Dear colleague,

A metal line under tension can void without any current: atoms leave the void, move into the stretched metal and relieve its tension. Let the lines differ in three properties. If the critical void volume $V_c$ and the initial tension $s_0$ are lognormal, the activation energy $Q$ is normal, and the three are mutually independent, the lifetime is lognormal with log-variance

$$S^2=4(v^2+u^2)+\left(\frac{\Delta Q}{kT}\right)^2 .$$

Here $v$ and $u$ are the standard deviations of $\ln V_c$ and $\ln s_0$, $\Delta Q$ is that of $Q$, $k$ is Boltzmann's constant and $T$ the temperature. The problems below build this result and then apply it to copper lines in use at 100 °C.

The model rests on these premises:

- The line fills $x>0$, has cross-section $A$ and is treated as half-infinite. Tension $\sigma$ counts as positive.
- At $t=0$ the tension is $s_0$ everywhere and a void opens at $x=0$. Lifetime is counted from this moment until the void volume reaches $V_c$.
- The void face carries no traction, its surface tension is left out, and its displacement is neglected. Hence $\sigma(0,t)=0$ for $t>0$.
- Adding atoms lowers the tension by $d\sigma=-B\,dC/C$, where $C$ is the number of atoms per volume and $B$ the effective modulus of the confined line. In coefficients, $C=1/\Omega$, with $\Omega$ the atomic volume.
- The atomic diffusivity $D$ is uniform along each line.

## Problem 1: How fast does the void grow?

Find the void volume $V(t)$ for one line.

**Solution.** Tension lowers the chemical potential of an atom to $\mu=\mu_0-\Omega\sigma$. Atoms therefore drift towards higher tension, with flux

$$J=-\frac{DC}{kT}\frac{\partial\mu}{\partial x}=\frac{D}{kT}\frac{\partial\sigma}{\partial x}.$$

Conservation of atoms, $\partial C/\partial t=-\partial J/\partial x$, combined with $d\sigma=-B\Omega\,dC$ gives a diffusion equation for the tension:

$$\frac{\partial\sigma}{\partial t}=\kappa\frac{\partial^2\sigma}{\partial x^2},\qquad \kappa=\frac{DB\Omega}{kT}.$$

The solution that starts at $s_0$ and vanishes at the void is

$$\sigma(x,t)=s_0\,\mathrm{erf}\!\left(\frac{x}{2\sqrt{\kappa t}}\right),\qquad \left.\frac{\partial\sigma}{\partial x}\right|_{x=0}=\frac{s_0}{\sqrt{\pi\kappa t}} .$$

Each atom that leaves adds $\Omega$ to the void, so

$$\frac{dV}{dt}=\Omega A J(0,t)=\frac{\kappa A}{B}\frac{s_0}{\sqrt{\pi\kappa t}} .$$

Integration from $V(0)=0$ yields

$$V(t)=\frac{2As_0}{B}\sqrt{\frac{\kappa t}{\pi}} .$$

The same volume follows from the atoms stored in the line. With $y=x/\sqrt{\kappa t}$,

$$\frac{A}{B}\int_0^\infty (s_0-\sigma)\,dx=\frac{As_0\sqrt{\kappa t}}{B}\int_0^\infty\mathrm{erfc}\!\left(\frac y2\right)dy=\frac{2As_0}{B}\sqrt{\frac{\kappa t}{\pi}} .$$

The square root of time arises because the drained zone widens as the void grows, and the tension gradient that feeds the void weakens.

## Problem 2: What does the lifetime depend on?

Find the time $t_f$ at which $V=V_c$, and its dependence on $V_c$, $s_0$ and $Q$.

**Solution.** Setting $V(t_f)=V_c$ and squaring gives

$$t_f=\frac{\pi}{4\kappa}\left(\frac{V_cB}{As_0}\right)^2 .$$

Doubling the critical volume makes the lifetime four times as long. Doubling the initial tension makes it four times as short.

Let the diffusivity follow $D=D_0e^{-Q/kT}$. Then $\kappa=\kappa_0e^{-Q/kT}$ with $\kappa_0=D_0B\Omega/kT$, and

$$t_f=\frac{\pi}{4\kappa_0}\left(\frac{V_cB}{As_0}\right)^2e^{Q/kT}.$$

The logarithm of the lifetime is thus linear in $\ln V_c$, $\ln s_0$ and $Q$, with coefficients $2$, $-2$ and $1/kT$.

## Problem 3: How are the lifetimes distributed?

Let $A$, $B$, $\Omega$, $D_0$ and $T$ be the same for all lines. Let each line have its own $V_c$, $s_0$ and $Q$, distributed as stated at the start. Find the distribution of $t_f$.

**Solution.** Write the three properties with independent standard normal variables $z_1,z_2,z_3$:

$$V_c=V_m e^{vz_1},\qquad s_0=s_me^{uz_2},\qquad Q=Q_m+\Delta Q\,z_3 .$$

The subscript $m$ marks medians. Let $t_m$ be the lifetime of a line that has all three median values. Substitution into the result of Problem 2 gives

$$Y\equiv\ln\frac{t_f}{t_m}=2vz_1-2uz_2+\frac{\Delta Q}{kT}z_3 .$$

A standard normal variable satisfies $\langle e^{iqz}\rangle=e^{-q^2/2}$. Independence turns the average of the product into a product of averages:

$$\langle e^{iqY}\rangle=\exp\!\left\{-\frac{q^2}{2}\left[4v^2+4u^2+\left(\frac{\Delta Q}{kT}\right)^2\right]\right\}.$$

This is the characteristic function of a normal variable with mean zero and variance

$$S^2=4(v^2+u^2)+\left(\frac{\Delta Q}{kT}\right)^2 .$$

A characteristic function determines its distribution, so $\ln t_f$ is normal and $t_f$ is lognormal. The factor 4 is the square of the exponent 2 in the lifetime formula of Problem 2. The minus sign in front of $u$ disappears on squaring: a spread in tension widens the distribution just as an equal log-spread in critical volume does.

## Problem 4: When do the first lines fail?

Find the median lifetime, the mean lifetime and the time $t_p$ by which a fraction $p$ of the lines has failed.

**Solution.** Since $Y$ is symmetric about zero, half the lines fail before $t_m$. The median lifetime is therefore the lifetime computed from the median properties.

For the mean, write $Y=Sz$ with $z$ standard normal and complete the square:

$$\frac{\langle t_f\rangle}{t_m}=\int_{-\infty}^{\infty}\frac{e^{Sz-z^2/2}}{\sqrt{2\pi}}\,dz=e^{S^2/2}.$$

For the early failures, let $\Phi$ be the cumulative standard normal distribution and define $z_p$ by $\Phi(z_p)=p$. The failed fraction at time $t$ is $\Phi\big(\ln(t/t_m)/S\big)$, so

$$t_p=t_m\,e^{z_pS}.$$

For $p<1/2$, $z_p$ is negative. A larger spread then brings the first failures forward while the median stays where it is.

## Problem 5: What does an oven test say about the spread in use?

Suppose $v$, $u$ and $\Delta Q$ are the same at a use temperature $T_1$ and a higher oven temperature $T_2$. Relate the two log-spreads $S_1$ and $S_2$.

**Solution.** The terms in $v$ and $u$ cancel when the variances are subtracted:

$$S_1^2-S_2^2=\Delta Q^2\left[\frac{1}{(kT_1)^2}-\frac{1}{(kT_2)^2}\right].$$

The right-hand side is positive for $\Delta Q>0$, so the distribution is wider in use than in the oven. A given difference in activation energy changes the diffusivity by a larger factor when $kT$ is smaller.

You can use the same relation with two oven temperatures to obtain $\Delta Q$. The remainder $S_2^2-(\Delta Q/kT_2)^2$ then gives $4(v^2+u^2)$. Lifetimes alone do not separate $v$ from $u$ in this model, because the distribution contains them through $v^2+u^2$.

## Problem 6: Copper lines at the use temperature

Model copper lines are in use at 100 °C. Their assumed spreads are $v=$ 0.2, $u=$ 0.1 and $\Delta Q=$ 0.02 eV. Find the log-spread of the lifetime and the time by which a fraction $p=$ 0.001 has failed, relative to the median. Which spread is most worth halving? What error follows from using the spread of an oven test at 200 °C?

**Solution.** With 0 °C equal to 273.15 K, the thermal energy is $kT=$ 32.2 meV, so $\Delta Q/kT=$ 0.622. The three contributions to the log-variance are:

| Source | Term | Value | Share of $S^2$ |
|---|---|---|---|
| Critical volume | $4v^2$ | 0.160 | 27.3 % |
| Initial tension | $4u^2$ | 0.0400 | 6.82 % |
| Activation energy | $(\Delta Q/kT)^2$ | 0.387 | 65.9 % |

Their sum is $S^2=$ 0.587, which gives

$$S=\sqrt{S^2}\;:$$

a log-spread of **0.766**. One standard deviation of $\ln t_f$ therefore corresponds to a factor of 2.15 in lifetime, and the mean lifetime is 1.34 times the median.

For the chosen fraction, $z_p=$ −3.09, and $t_p/t_m=$ 0.0937. Halving one spread at a time, with the medians held fixed, changes this as follows:

| Case | $S$ | $t_p/t_m$ |
|---|---|---|
| As assumed | 0.766 | 0.0937 |
| $v$ halved | 0.683 | 0.121 |
| $u$ halved | 0.746 | 0.0997 |
| $\Delta Q$ halved | 0.545 | 0.186 |

Halving the spread of activation energy delays the first failures most. It is the largest of the three contributions at this temperature.

The best spread to halve changes from $\Delta Q$ to $v$ at about 307 °C, where the two upper curves cross. The curves show $t_p/t_m$ against temperature for $p=$ 0.001, first with the assumed $v=$ 0.2, $u=$ 0.1 and $\Delta Q=$ 0.02 eV, then with one spread halved at a time. All four rise with temperature, because the contribution of the activation energy shrinks.

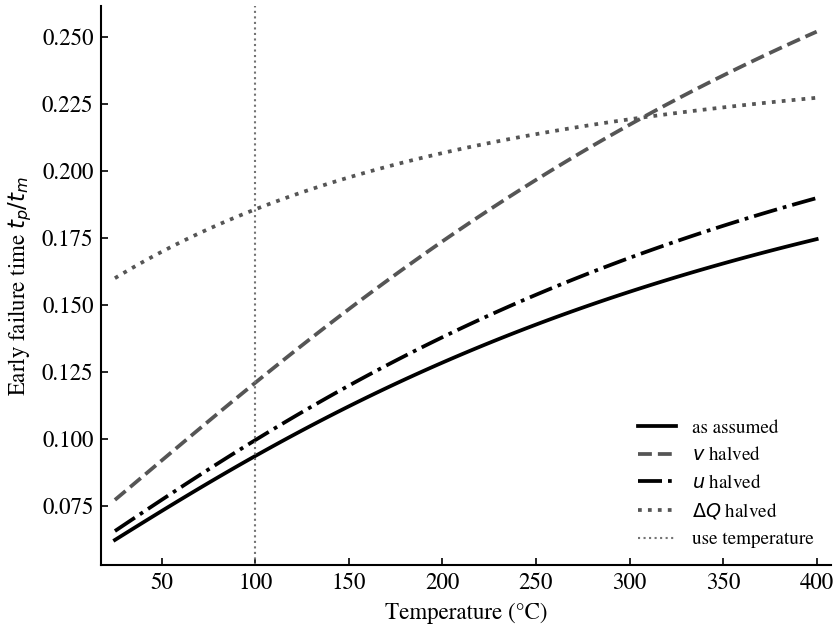

At 200 °C the same lines have a log-spread of 0.664 and $t_p/t_m=$ 0.129. If you multiplied the median lifetime in use by this oven ratio, you would overstate $t_p$ by a factor of 1.37. The relation in Problem 5 removes that error: convert the log-spread to the use temperature first, then calculate $t_p$.